# Why does a thin fin shut off vertical gate-induced drain leakage?

**Question.** I have a germanium fin whose n-type drain extension runs under a gate on each sidewall. With the drain high and the gates low, the bands bend up at the sidewalls, and valence electrons there can tunnel into the conduction band at the middle of the fin. I have read that this path closes below some body thickness. Where does that thickness come from, and why can't a more negative gate voltage simply force the path open again?

---

**Short answer.** The band bending between centre and sidewall is produced by the dopant charge inside the body. Once the body is fully depleted, that charge is used up, and a more negative gate moves all the bands together without bending them further. For thickness $t$, donor density $N$, permittivity $\varepsilon$ and band gap $E_g$ (an energy), the path is closed when

$$t<t_c=\sqrt{\frac{8\,\varepsilon E_g}{q^2N}} .$$

## Premises and conventions

Let $x$ run across the fin from one gate to the other, with $x=0$ at the centre and the sidewalls at $x=\pm a$, where $a=t/2$. "Vertical" means normal to the gate planes, hence along $x$. The elementary charge is $q>0$, and $\phi$ is the electrostatic potential. I assume:

1. **One-dimensional slice.** The potential varies along $x$ alone within the cross-section considered.
2. **Symmetry.** Both gates have the same potential and the same insulator, so $\phi(-x)=\phi(x)$.
3. **Uniform body.** Donors are fully ionised and smeared into a constant density $N$. The permittivity $\varepsilon$ and the gap $E_g$ are constant.
4. **Depletion.** The gates remove electrons, so the electron density obeys $0\le n(x)\le N$.
5. **No hole charge.** Holes left behind by tunnelling drain away into the channel, and their charge is left out. I return to this premise below.
6. **Elastic tunnelling.** The electron has the same total energy before and after. This premise is also relaxed below.

The band edges follow the potential:

$$E_c(x)=E_0-q\phi(x),\qquad E_v(x)=E_c(x)-E_g ,$$

with $E_0$ a constant.

## Step 1: the bending for any charge distribution

The charge density is $\rho=q(N-n)$, and Poisson's equation reads

$$\frac{d^2\phi}{dx^2}=-\frac{\rho(x)}{\varepsilon}.$$

Symmetry gives $\phi'(0)=0$. One integration from the centre yields

$$\phi'(x)=-\frac1\varepsilon\int_0^x\rho(y)\,dy .$$

A second integration, from the centre to the sidewall, yields

$$\phi(0)-\phi(a)=\frac1\varepsilon\int_0^a dx\int_0^x dy\,\rho(y).$$

Now exchange the order of integration. For fixed $y$, the variable $x$ runs from $y$ to $a$, which contributes a factor $a-y$:

$$\phi(0)-\phi(a)=\frac1\varepsilon\int_0^a (a-y)\,\rho(y)\,dy. \tag{1}$$

Charge near the centre therefore counts most, and charge right at the sidewall counts for nothing.

Premise 4 makes $\rho\ge0$, so $\phi$ never rises on the way from the centre to a sidewall. Consequently $E_c$ has its minimum at the centre, and $E_v$ has its maximum at the sidewalls. These are the two edges that matter.

## Step 2: full depletion gives the largest bending

Define the bending as an energy,

$$U=q[\phi(0)-\phi(a)]=E_c(a)-E_c(0).$$

The factor $a-y$ in (1) is non-negative, and $\rho\le qN$. Replacing $\rho$ by $qN$ can therefore only increase the integral:

$$U\le\frac{q^2N}{\varepsilon}\int_0^a(a-y)\,dy=\frac{q^2Na^2}{2\varepsilon}=\frac{q^2Nt^2}{8\varepsilon}\equiv U_{\max}. \tag{2}$$

Equality holds when $n=0$ throughout, which is full depletion. The potential is then a parabola,

$$\phi(x)=\phi(0)-\frac{qN}{2\varepsilon}x^2 ,$$

and the centre-to-surface potential difference is $qNt^2/(8\varepsilon)$.

Partial depletion shows the same limit from the other side. Suppose that a layer of width $W<a$ is depleted next to each sidewall while the core remains neutral. Then $\rho=qN$ for $a-W<y<a$ and $\rho=0$ further in, so (1) gives

$$U=\frac{q^2N}{\varepsilon}\int_{a-W}^{a}(a-y)\,dy=\frac{q^2NW^2}{2\varepsilon}.$$

This grows with $W$ until the two depletion layers meet at $W=a$. There it reaches $U_{\max}$, and no undepleted donors remain to raise it.

## Step 3: why a more negative gate does not help

Let $\phi_g$ be the potential at the gate side of the insulator, and $C_i$ the insulator capacitance per unit area of one sidewall. Take the insulator and its interface to be free of charge. In full depletion, each half of the body holds the charge $qNa$ per unit area. By Gauss's law, this equals the displacement leaving through its sidewall:

$$C_i[\phi(a)-\phi_g]=qNa .$$

The sidewall and centre potentials follow:

$$\phi(a)=\phi_g+\frac{qNa}{C_i},\qquad
\phi(0)=\phi_g+\frac{qNa}{C_i}+\frac{qNa^2}{2\varepsilon}.$$

Both contain $\phi_g$ with coefficient one. If the gate becomes more negative by some amount, the centre and the sidewall both follow by that same amount. Their difference does not contain $\phi_g$ or $C_i$. This is the answer to the second half of your question: beyond full depletion, the gate shifts the bands rigidly.

## Step 4: the energy condition for tunnelling

An electron in the valence band of this slice has at most the energy $E_v(a)$. A conduction-band state in the slice has at least the energy $E_c(0)$. Elastic tunnelling needs a common energy, so it is closed whenever

$$E_v(a)<E_c(0).$$

Since $E_v(a)=E_c(a)-E_g=E_c(0)+U-E_g$, this condition is simply

$$U<E_g .$$

To close the path at every gate voltage within the premises, it is enough that the largest possible bending satisfies the condition. Inserting (2),

$$\frac{q^2Nt^2}{8\varepsilon}<E_g
\quad\Longleftrightarrow\quad
\boxed{\,t<t_c=\sqrt{\frac{8\,\varepsilon E_g}{q^2N}}\,}. \tag{3}$$

Conversely, if $t>t_c$, a fully depleted body has $U_{\max}>E_g$, and the band edges overlap in energy. At $t=t_c$ they just touch.

Two readings of (3) are useful. At fixed gap and permittivity, $t_c\propto N^{-1/2}$, so four times the doping halves the permitted thickness. At fixed thickness, the same inequality sets a doping limit:

$$N<\frac{8\varepsilon E_g}{q^2t^2}.$$

## What the path looks like when it is open

Write $a_c=t_c/2$. From (3), $a_c^2=2\varepsilon E_g/(q^2N)$, so the fully depleted conduction edge can be written as

$$E_c(x)=E_c(0)+E_g\frac{x^2}{a_c^2}.$$

Consider an electron that leaves the valence edge at $x_2$ and arrives at the conduction edge at $x_1$ on the same side of the centre, with $0\le x_1<x_2\le a$. Equal energies require $E_v(x_2)=E_c(x_1)$, or

$$x_2^2-x_1^2=a_c^2 .$$

The edge-to-edge distance is therefore

$$x_2-x_1=\frac{a_c^2}{x_2+x_1},\qquad x_1=\sqrt{x_2^2-a_c^2}.$$

As $x_2$ increases, so does $x_1$, and the distance falls. The shortest path thus starts at the sidewall:

$$\ell=a-\sqrt{a^2-a_c^2}\qquad(a\ge a_c). \tag{4}$$

As the body is thinned towards $t_c$, this path lengthens until it reaches from the sidewall to the centre, $\ell=a_c$. Below $t_c$ the square root has no real value: there is no point in the slice where the electron could arrive with the right energy.

## Three checks on the premises

**Does confinement reopen the path?** No, if each band is described by an effective-mass envelope equation with a positive-definite mass tensor and envelopes that vanish at the sidewalls. For a normalised conduction-band envelope $F$, the energy is

$$E=\langle T\rangle+\int E_c(x)|F|^2\,d^3r,\qquad \langle T\rangle\ge0 .$$

The integral is at least $E_c(0)$, and hence so is $E$. In the valence band the kinetic term enters with the opposite sign, so every energy there is at most $E_v(a)$. The confined states lie within the bounds used in Step 4. Condition (3) still guarantees closure, although a confined body may remain closed at a somewhat larger thickness.

**What if the electron absorbs energy on the way?** Let it absorb at most $w<E_g$, for example from a phonon. The final energy may then exceed the initial one by up to $w$. Closure requires $E_c(0)-E_v(a)>w$, or $U<E_g-w$. The thickness condition becomes

$$t<t_w=t_c\sqrt{1-\frac{w}{E_g}} . \tag{5}$$

**What if some holes stay?** Let each half of the body hold $P$ holes per unit area at a mean depth $d$ below its sidewall. Their charge density is $qp(y)$, and (1) gives the additional bending energy

$$\Delta U=\frac{q^2}{\varepsilon}\int_0^a(a-y)\,p(y)\,dy=\frac{q^2Pd}{\varepsilon}.$$

The closure condition is then $U_{\max}+\Delta U<E_g$. Holes directly at the sidewall have $d=0$ and add nothing, while holes deeper in the body reduce the permitted thickness. This is why premise 5 is needed for the simple form (3).

The comparison in Step 4 concerns states in one cross-section. Tunnelling along the fin, between cross-sections at different potentials, is a separate path that (3) does not close.

## Numbers for the germanium fin

Take the drain extension doped at $N=$ 5 × 10¹⁹ cm$^{-3}$, at 300 K. The compiled values for bulk germanium are:

- fundamental gap $E_g=$ 0.66 eV (Wing 2021);
- static relative permittivity $\varepsilon_r=$ 16.2 (Ioffe Institute), with $\varepsilon=\varepsilon_r\varepsilon_0$.

The static permittivity belongs here because the depletion charge is static. I assume that the doped fin keeps both bulk values, so the thicknesses below are results of this model.

The full-depletion bending is $U_{\max}=\kappa t^2$, with

$$\kappa=\frac{q^2N}{8\varepsilon}.$$

This gives $\kappa=$ 6.98 meV/nm². Setting $\kappa t_c^2=E_g$ then gives

**$t_c=$ 9.72 nm.**

Compare two fins, one on each side of this thickness:

| Fin thickness | Largest bending $U_{\max}$ | Gap $E_g$ | Vertical path |
|---|---|---|---|
| 8 nm | 0.447 eV | 0.66 eV | closed |
| 12 nm | 1.01 eV | 0.66 eV | open at full depletion |

In the thinner fin, the conduction edge at the centre stays at least 0.213 eV above the valence edge at the sidewall. In the thicker fin, the edges overlap by 0.345 eV at full depletion, and (4) gives a shortest path of 2.48 nm. To close that fin without thinning it, the doping would have to fall below 3.28 × 10¹⁹ cm$^{-3}$.

Position $x$ runs from the centre to the sidewall of the 12 nm fin in the plot of both band edges at full depletion, with $N=$ 5 × 10¹⁹ cm$^{-3}$, $E_g=$ 0.66 eV and $\varepsilon_r=$ 16.2 held fixed. The 8 nm fin follows the same curves but ends at $x=$ 4 nm, where the valence edge still lies below the conduction minimum $E_c(0)$. The valence edge reaches that minimum only at $x=t_c/2=$ 4.86 nm, and beyond this point the thicker fin has energies common to both bands.

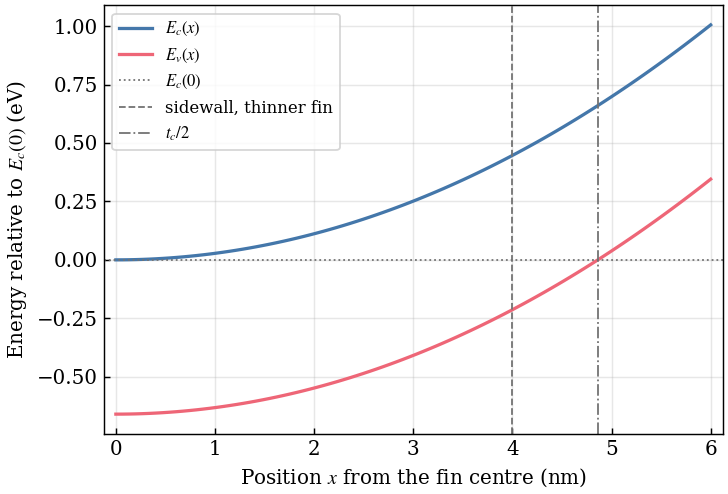

Germanium also has a direct gap, with a compiled value of 0.8 eV at room temperature (Waroquiers 2013). It is larger than the fundamental gap, so the corresponding limit from (3) is a larger thickness, 10.7 nm. The fundamental gap sets the stricter limit, and meeting it closes elastic tunnelling across both gaps.

Finally, let the electron absorb up to an assumed energy $w=$ 0.04 eV. Equation (5) lowers the limit to 9.42 nm. The 8 nm fin remains closed even then.